\section*{The claim and the unit cell}

\textbf{Lecturer:} Model a sintered die-attach layer as an infinite simple cubic array of equal spheres of radius $R$. Each sphere is bonded to its six neighbours over flat circular necks of radius $a$, and the unloaded array is free of stress. The metal is homogeneous and isotropic, with thermal conductivity $k$, Young's modulus $E$ and Poisson ratio $\nu$. It obeys Fourier's law in a steady state and Hooke's law at small strain, and we treat conduction and loading as separate problems. The pores carry neither heat nor load, and a neck has no interfacial resistance or compliance of its own. I claim that along a cube axis, to leading order as $a/R\to0$,
\begin{equation}\label{claim}
\frac{k_{\rm eff}}{k}=\frac{a}{R},\qquad
\frac{E_{\rm eff}}{E}=\frac{a}{2R(1-\nu^2)}.
\end{equation}
Here $k_{\rm eff}$ is the mean heat flux divided by the mean temperature drop per length, and $E_{\rm eff}$ is the mean stress divided by the mean strain under uniaxial stress. Flux and stress refer to the whole cross-section, pores included.

\textbf{Student:} The necks occupy the fraction $\pi a^2/(4R^2)$ of that cross-section. Why should either property go as the first power of $a$?

\textbf{Lecturer:} The flow spreads out on both sides of a neck, and the one length available there is $a$. The temperature therefore changes over a distance of order $a$, and the conductance is of order $ka^2/a=ka$. To find the coefficient, first reduce the array to one sphere. Put the drive along $z$. Every neck lies in a mirror plane of the array. Reflection in a neck plane normal to $z$ reverses the mean gradient, so the temperature is odd about its value at the centre of that neck, and the neck is isothermal. Reflection in the plane of a side neck leaves the drive unchanged, so no heat crosses a side neck.

\textbf{Student:} The mechanical problem looks harder. A bonded neck cannot slip, so surely it carries shear traction.

\textbf{Lecturer:} Reflection in any neck plane leaves a uniaxial load unchanged. The shear traction on that plane is odd under the reflection, so it vanishes. The normal displacement, measured from that of the neck centre, is odd too, so the neck stays flat. The tangential displacement is even: both sides move sideways together, and the bond holds without shear. The four side necks carry no net force, because the mean lateral stress is zero, and we treat them as free surface.

Both problems now concern one sphere with two active necks. Let $F$ be the heat current or the tensile force through each, and let $\Delta$ be the temperature drop or the elongation from one neck to the other. Define $Z=\Delta/F$, a thermal resistance or a compliance. The period of the array, $2\sqrt{R^2-a^2}$, is $2R$ to leading order, so
\begin{equation}\label{cell}
k_{\rm eff}\ \text{or}\ E_{\rm eff}=\frac{F/(4R^2)}{\Delta/(2R)}=\frac{1}{2RZ}.
\end{equation}
On the surface, let $f$ be the heat flux into the metal or the outward normal traction. Let $\psi$ be the temperature or the outward normal displacement. Then $\psi$ is uniform on each active neck, and $f=0$ on the rest of the surface.

\section*{First derivation: point sources on a half-space}

\textbf{Lecturer:} At a distance $\rho\ll R$ from the axis, the surface of the sphere departs from the neck plane by at most about $\rho^2/(2R)$. In units of $a$ this vanishes as $a/R\to0$ at fixed $\rho/a$. Seen from the neck, the sphere becomes a half-space loaded on a disc.

Heat $F$ injected at a point of an otherwise insulated plane surface spreads over hemispheres of radius $s$, so $-k\,dT/ds=F/(2\pi s^2)$. For a normal point force $F$ on an isotropic elastic half-space, Boussinesq's solution gives the normal displacement $u$ of the surface. With both fields zero at infinity,
\begin{equation}\label{point}
T=\frac{F}{2\pi ks},\qquad u=\frac{(1-\nu^2)F}{\pi Es}.
\end{equation}

\textbf{Student:} Both fall as $1/s$, but displacement is a vector. What lets you drop its other components?

\textbf{Lecturer:} Our boundary conditions prescribe zero shear traction and leave the tangential displacement free. Boussinesq's solution has zero shear traction on the surface, and so does any superposition of such solutions. What remains is a condition on the normal component. Define
\begin{equation}\label{lambda}
\Lambda=k\quad\text{(heat)},\qquad
\Lambda=\frac{E}{2(1-\nu^2)}\quad\text{(load)}.
\end{equation}
Both expressions in \eqref{point} then read $F/(2\pi\Lambda s)$, and both problems become one integral equation,
\begin{equation}\label{integral}
\frac{1}{2\pi\Lambda}\int_{\rm disc}\frac{f\,dA}{s}=\psi_0,\qquad
\int_{\rm disc}f\,dA=F.
\end{equation}
Here $s$ is the distance from the element $dA$ to a field point on the disc, and $\psi_0$ must be the same for every such point. Try
\begin{equation}\label{load}
f(\rho)=\frac{F}{2\pi a\sqrt{a^2-\rho^2}}.
\end{equation}
Its total is $F$, since $\int_0^a\rho\,d\rho/\sqrt{a^2-\rho^2}=a$.

\textbf{Student:} That load is largest at the rim. How can it give the same response at the centre and near the edge?

\textbf{Lecturer:} Put the field point at distance $\rho$ from the centre. Draw a chord through it at angle $\varphi$ to the outward radius, and let $s$ now be the signed distance along that chord. As $\varphi$ runs from $0$ to $\pi$ the chords cover the disc once, and $dA/|s|=ds\,d\varphi$. A source point lies at radius $\rho'$, where $\rho'^2=\rho^2+s^2+2\rho s\cos\varphi$. Hence
\begin{equation}
a^2-\rho'^2=b^2-w^2,\qquad w=s+\rho\cos\varphi,\qquad b^2=a^2-\rho^2\sin^2\varphi.
\end{equation}
The chord ends at $w=\pm b$, so each chord contributes
\begin{equation}
\int_{-b}^{b}\frac{dw}{\sqrt{b^2-w^2}}=\pi,
\end{equation}
whatever $\rho$ and $\varphi$ are. The integral over $\varphi$ supplies another factor $\pi$, and \eqref{integral} gives
\begin{equation}\label{psi}
\psi_0=\frac{1}{2\pi\Lambda}\,\frac{F}{2\pi a}\,\pi^2=\frac{F}{4\Lambda a}.
\end{equation}

\textbf{Student:} You guessed the load, and it diverges. Could a different load give a different $\psi_0$?

\textbf{Lecturer:} By the divergence theorem, $\int f\psi\,dA$ equals $\int k|\nabla T|^2dV$ for heat and twice the strain energy for load. For \eqref{load} it has the finite value $F\psi_0$, so the divergence at the rim is admissible. Now subtract two solutions with the same $F$. Their difference has zero total load and uniform $\psi$ on the disc, so its $\int f\psi\,dA$ vanishes. Its temperature gradient or strain then vanishes throughout, and since the field is zero at infinity, the two solutions coincide.

\textbf{Student:} Your reference point is at infinity, but the sphere ends at a distance of order $R$.

\textbf{Lecturer:} For $s\gg a$ the field of the disc tends to $F/(2\pi\Lambda s)$. At $s=R$ this is the fraction $2a/(\pi R)$ of $\psi_0$, which tends to zero with $a/R$. On that basis this route takes the interior of the sphere as a node with one temperature or one rigid displacement. Each of the two active necks differs from the node by $\psi_0$, so $\Delta=2\psi_0$ and
\begin{equation}\label{Z}
Z=\frac{1}{2\Lambda a},\qquad \frac{1}{2RZ}=\Lambda\,\frac{a}{R}.
\end{equation}
With \eqref{cell} and the two values of $\Lambda$, this is \eqref{claim}.

\section*{Second derivation: modes of the whole sphere}

\textbf{Student:} The node is still a premise. Can you keep the whole sphere, and do without both Boussinesq's solution and the guessed load?

\textbf{Lecturer:} Use spherical coordinates $r,\theta$ about the centre, and represent the active necks by two polar caps of half-angle $\theta_0=a/R$. Apply an axisymmetric $f$ with total $F$ on the north cap. Its image on the south cap has the opposite sign for heat and the same sign for tension. The axial component of a radial traction contains $\cos\theta$, which differs from $1$ by at most $\theta_0^2/2$ on the cap, so $F$ is the axial force to leading order. Form the surface integral
\begin{equation}
W=\oint f\psi\,dA.
\end{equation}
By reciprocity, a change $\delta f$ alters this positive quadratic form by $2\oint\psi\,\delta f\,dA$ to first order. At fixed $F$, therefore, $W$ is least when $\psi$ is uniform on each cap, and then $W=F\Delta$. Thus
\begin{equation}\label{min}
Z=\min_f\frac{W}{F^2}.
\end{equation}
This is Thomson's principle for heat and the principle of minimum complementary energy for load.

To evaluate $W$, expand $f$ in Legendre polynomials $P_l(\cos\theta)$. A surface load $P_l$ produces a surface response $c_lP_l$, and we need the coefficients $c_l$. Heat involves odd $l$. The regular harmonic function $T=(r/R)^lP_l$ has the inward flux $k\,\partial T/\partial r=(kl/R)P_l$ at the surface, so
\begin{equation}\label{cheat}
c_l=\frac{R}{kl}\quad\text{(heat)}.
\end{equation}

\textbf{Student:} A single harmonic function will not serve for the elastic sphere, where the shear traction must vanish as well.

\textbf{Lecturer:} That takes two solutions for each even $l$. Write $u_r=U(r)P_l$ and $u_\theta=V(r)\,dP_l/d\theta$. The divergence of the displacement is $DP_l$, and the azimuthal component of its curl is $\Omega\,dP_l/d\theta$. With primes now denoting $d/dr$,
\begin{equation}
D=U'+\frac{2U-l(l+1)V}{r},\qquad \Omega=V'+\frac{V-U}{r}.
\end{equation}
Navier's equilibrium equation, $2(1-\nu)\nabla(\nabla\cdot\mathbf u)=(1-2\nu)\nabla\times\nabla\times\mathbf u$, becomes
\begin{equation}\label{navier}
\begin{aligned}
2(1-\nu)D'+(1-2\nu)\,l(l+1)\,\Omega/r&=0,\\
2(1-\nu)D+(1-2\nu)(r\Omega)'&=0.
\end{aligned}
\end{equation}
The solution regular at the centre has two constants, $A$ and $B$:
\begin{equation}
\begin{aligned}
U&=A(l+1)(l-2+4\nu)r^{l+1}+Blr^{l-1},\\
V&=A(l+5-4\nu)r^{l+1}+Br^{l-1}.
\end{aligned}
\end{equation}
It gives $D=-2(l+1)(2l+3)(1-2\nu)Ar^l$ and $\Omega=4(2l+3)(1-\nu)Ar^l$, which satisfy \eqref{navier}. With the shear modulus $\mu=E/[2(1+\nu)]$, Hooke's law reads $\sigma_{rr}=2\mu[U'+\nu D/(1-2\nu)]P_l$ and $\sigma_{r\theta}=\mu[V'+(U-V)/r]\,dP_l/d\theta$. Therefore
\begin{equation}
\begin{aligned}
\sigma_{rr}&=2\mu\left[A(l+1)(l^2-l-2-2\nu)r^l+Bl(l-1)r^{l-2}\right]P_l,\\
\sigma_{r\theta}&=2\mu\left[A(l^2+2l-1+2\nu)r^l+B(l-1)r^{l-2}\right]\frac{dP_l}{d\theta}.
\end{aligned}
\end{equation}
Zero shear at $r=R$ requires $B=-AR^2(l^2+2l-1+2\nu)/(l-1)$. Substituting this and dividing $u_r$ by $\sigma_{rr}$ at the surface gives
\begin{equation}\label{cload}
c_l=\frac{R(1+\nu)}{E}\,
\frac{2(1-\nu)l^2+\nu l-1+2\nu}{(l-1)\left[l^2+(1+2\nu)l+1+\nu\right]}\quad\text{(load)}.
\end{equation}
For $l=0$ the constant $B$ drops out of the fields, and the formula gives the hydrostatic response $R(1-2\nu)/E$.

\textbf{Student:} Equations \eqref{cheat} and \eqref{cload} are different functions of $l$. How can the two properties end up proportional?

\textbf{Lecturer:} At large $l$ they tend to $R/(kl)$ and $2(1-\nu^2)R/(El)$. Both have the form $R/(\Lambda l)$, so the constants \eqref{lambda} emerge here without the point-force solution. Define $\gamma_l=(2l+1)\Lambda c_l/R$, which is bounded over the modes in use and tends to $2$ in both problems. Describe the load by its form factor
\begin{equation}
\Phi_l=\frac{2\pi R^2}{F}\int_0^{\theta_0}f\,P_l(\cos\theta)\sin\theta\,d\theta.
\end{equation}
The two caps contribute equally to modes of the proper parity, so the Legendre coefficients of $f$ are $f_l=(2l+1)F\Phi_l/(2\pi R^2)$. Orthogonality gives $W=\sum 4\pi R^2c_lf_l^2/(2l+1)$, that is,
\begin{equation}\label{series}
\frac{W}{F^2}=\frac{1}{\pi\Lambda R}\sum_l\gamma_l\Phi_l^2,
\end{equation}
summed over odd $l$ for heat and even $l$ for load.

Now shrink the cap while keeping the shape of the load. Any fixed number of low modes contributes an amount of order $1/(\Lambda R)$. But $\Phi_l$ stays of order one until $l$ reaches about $1/\theta_0$, so the whole sum is of order $1/(\Lambda a)$. The share of those low modes tends to zero, and we may put $\gamma_l=2$ at leading order.

Let $t,y$ be Cartesian coordinates on the neck in units of $a$, with $\xi^2=t^2+y^2$, and let $g(\xi)=a^2f/F$ be the load normalised to unit total. At fixed $x=l\theta_0$, the Mehler--Heine limit gives $P_l(\cos\theta)\to J_0(x\xi)$, where $J_0$ is the Bessel function of order zero. Successive terms are spaced by $2\theta_0$ in $x$, so the sum becomes an integral:
\begin{equation}\label{limit}
\frac{W}{F^2}\to\frac{1}{\pi\Lambda a}\int_0^\infty\Phi(x)^2dx,\qquad
\Phi(x)=\iint_{\xi<1}g\,J_0(x\xi)\,dt\,dy.
\end{equation}

\textbf{Student:} You still have to minimise over every possible $g$, and without a guess.

\textbf{Lecturer:} The function $J_0(x\xi)$ is the average of $\cos xt$ around the circle of radius $\xi$. Since $g$ is axisymmetric,
\begin{equation}
\Phi(x)=\int_{-1}^{1}h(t)\cos xt\,dt,\qquad h(t)=\int g\,dy.
\end{equation}
Here $h$ is the load per unit width on a strip across the neck. It is even in $t$ and has unit integral. Parseval's theorem gives $\int_0^\infty\Phi^2dx=\pi\int_{-1}^1h^2dt$, and completing the square turns \eqref{limit} into
\begin{equation}\label{square}
\frac{W}{F^2}\to\frac{1}{\Lambda a}\int_{-1}^1h^2dt
=\frac{1}{\Lambda a}\left[\frac12+\int_{-1}^1\left(h-\frac12\right)^2dt\right].
\end{equation}
No load can give less than $1/(2\Lambda a)$, and that value requires $h=1/2$ on every strip.

\textbf{Student:} That is a lower bound. A uniform load has $h=(2/\pi)\sqrt{1-t^2}$ and exceeds it by the factor $32/(3\pi^2)=1.08$. Does any load on a disc reach it?

\textbf{Lecturer:} Spread a unit load evenly over the surface of a unit sphere. By Archimedes' theorem, slices of equal width have equal area, so $h=1/2$. Projecting both hemispheres on the equatorial disc leaves the load in each strip unchanged and gives
\begin{equation}
g=\frac{2}{4\pi\sqrt{1-\xi^2}}=\frac{1}{2\pi\sqrt{1-\xi^2}}.
\end{equation}
The bound is reached, and the minimising load is \eqref{load}, this time as a result. Equation \eqref{min} gives $Z=1/(2\Lambda a)$, and \eqref{cell} gives \eqref{claim} again.

\section*{The ratio, and silver spheres}

\textbf{Lecturer:} Dividing the two parts of \eqref{claim} removes the geometry:
\begin{equation}\label{ratio}
\frac{k_{\rm eff}/k}{E_{\rm eff}/E}=2(1-\nu^2).
\end{equation}
At leading order the ratio depends on the Poisson ratio alone. It lies between $3/2$ and $2$ for $0\le\nu\le1/2$, and growth of the necks raises conductivity and stiffness by the same factor.

\textbf{Student:} Take silver spheres with $a/R=0.1$ after a short pressureless sinter. The compiled room-temperature constants listed by Blaschke are $C_{11}=123.99$ GPa, $C_{12}=93.67$ GPa and $C_{44}=46.12$ GPa. Isotropy requires $2C_{44}/(C_{11}-C_{12})=1$, and these give 3.04. Which $\nu$ am I to use?

\textbf{Lecturer:} We add a model assumption: each sphere is an aggregate of randomly oriented grains much smaller than $a$. Its bulk modulus is $\kappa=(C_{11}+2C_{12})/3=104$ GPa. The Voigt and Reuss bounds on its shear modulus are
\begin{equation}
\mu_V=\frac{1}{5}(C_{11}-C_{12})+\frac{3}{5}C_{44},\qquad
\mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},
\end{equation}
or 33.7 GPa and 25.4 GPa. Assume their arithmetic mean for $\mu$, and use
\begin{equation}
E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{6\kappa+2\mu}.
\end{equation}
Then $E=81.0$ GPa and $\nu=0.370$. At leading order the model array has $k_{\rm eff}/k=0.1$ and $E_{\rm eff}/E=0.0579$, so $E_{\rm eff}=4.69$ GPa, although the necks cover 0.785\% of the cross-section. The ratio \eqref{ratio} is 1.73. Using the Reuss or the Voigt modulus in place of the mean gives $E_{\rm eff}=4.14$ GPa or 5.22 GPa, and a ratio of 1.70 or 1.75.

\section*{What each route assumes}

\textbf{Student:} The two routes agree, but they started from the same cell. Which premises does their agreement leave untested?

\textbf{Lecturer:} All those that went into \eqref{cell} and the boundary conditions. Both routes take equal spheres and equal necks on an infinite simple cubic lattice, driven along a cube axis, because the mirror argument uses those symmetries. Both take a linear, isotropic continuum on the scale of $a$, empty pores, necks without an interfacial resistance or compliance, and side necks that act as free surface. Both hold $a$ fixed under load, which makes $Z$ independent of $F$. Both take the limit $a/R\to0$.

The first route adds the replacement of each side of a neck by a half-space, and of the interior of the sphere by a node. It takes Boussinesq's solution as known and needs a trial load. In return it verifies the condition of uniform $\psi$ point by point and proves the solution unique.

The second route needs no node, no point-force solution and no trial load. It replaces the flat necks by spherical caps under radial load, and it rests on the minimum principle \eqref{min}. It also assumes that the limit may be taken at fixed load shape, with $h$ square-integrable, and the minimum found afterwards. In return it derives the premise of the node, since the low modes that describe the interior drop out at leading order.

\textbf{Student:} Our silver necks have a finite size, though. What does the series \eqref{series} give before the limit is taken?

\textbf{Lecturer:} Choose $f\propto(\cos\theta-\cos\theta_0)^{-1/2}$ on the cap, which tends to \eqref{load} as $\theta_0\to0$. The Abel inverse of the Dirichlet--Mehler formula gives its form factor, and we divide the series by the limiting value $1/(2\Lambda a)$:
\begin{equation}
\Phi_l=\frac{\sin\left[(l+\tfrac12)\theta_0\right]}{(2l+1)\sin(\theta_0/2)},\qquad
Y=2\Lambda a\,\frac{W}{F^2}=\frac{2\theta_0}{\pi}\sum_l\gamma_l\Phi_l^2.
\end{equation}
Sum term by term, replacing $\gamma_l$ by $2$ and the oscillating squared sine by its mean $1/2$ in the far tail. For $\theta_0=0.1$ and $\nu=0.370$, the result is $Y=1.09$ for heat and $Y=0.96$ for load. For $\theta_0=0.03$ the values are 1.04 and 0.99, both closer to $1$. These numbers belong to the cap-loaded sphere with this trial load, and by \eqref{min} they are upper bounds on its $2\Lambda aZ$. The two series differ at finite $\theta_0$ because their low modes differ. Their high modes have the common form $R/(\Lambda l)$, and these fix the ratio $2(1-\nu^2)$ as $a/R\to0$.

Compare the two series with their common limit $Y=1$ in the plot, which shows $Y$ against $\theta_0$ for the same trial load, with $\nu=0.370$ in the elastic problem. The heat curve lies above the limit and the load curve below it, and both approach it as the cap shrinks. At our silver necks, $\theta_0=0.1$, the departure is larger for heat than for load.

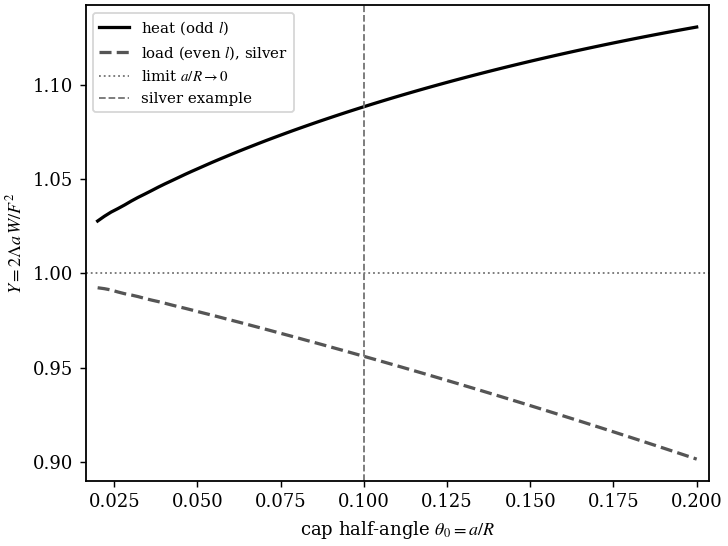

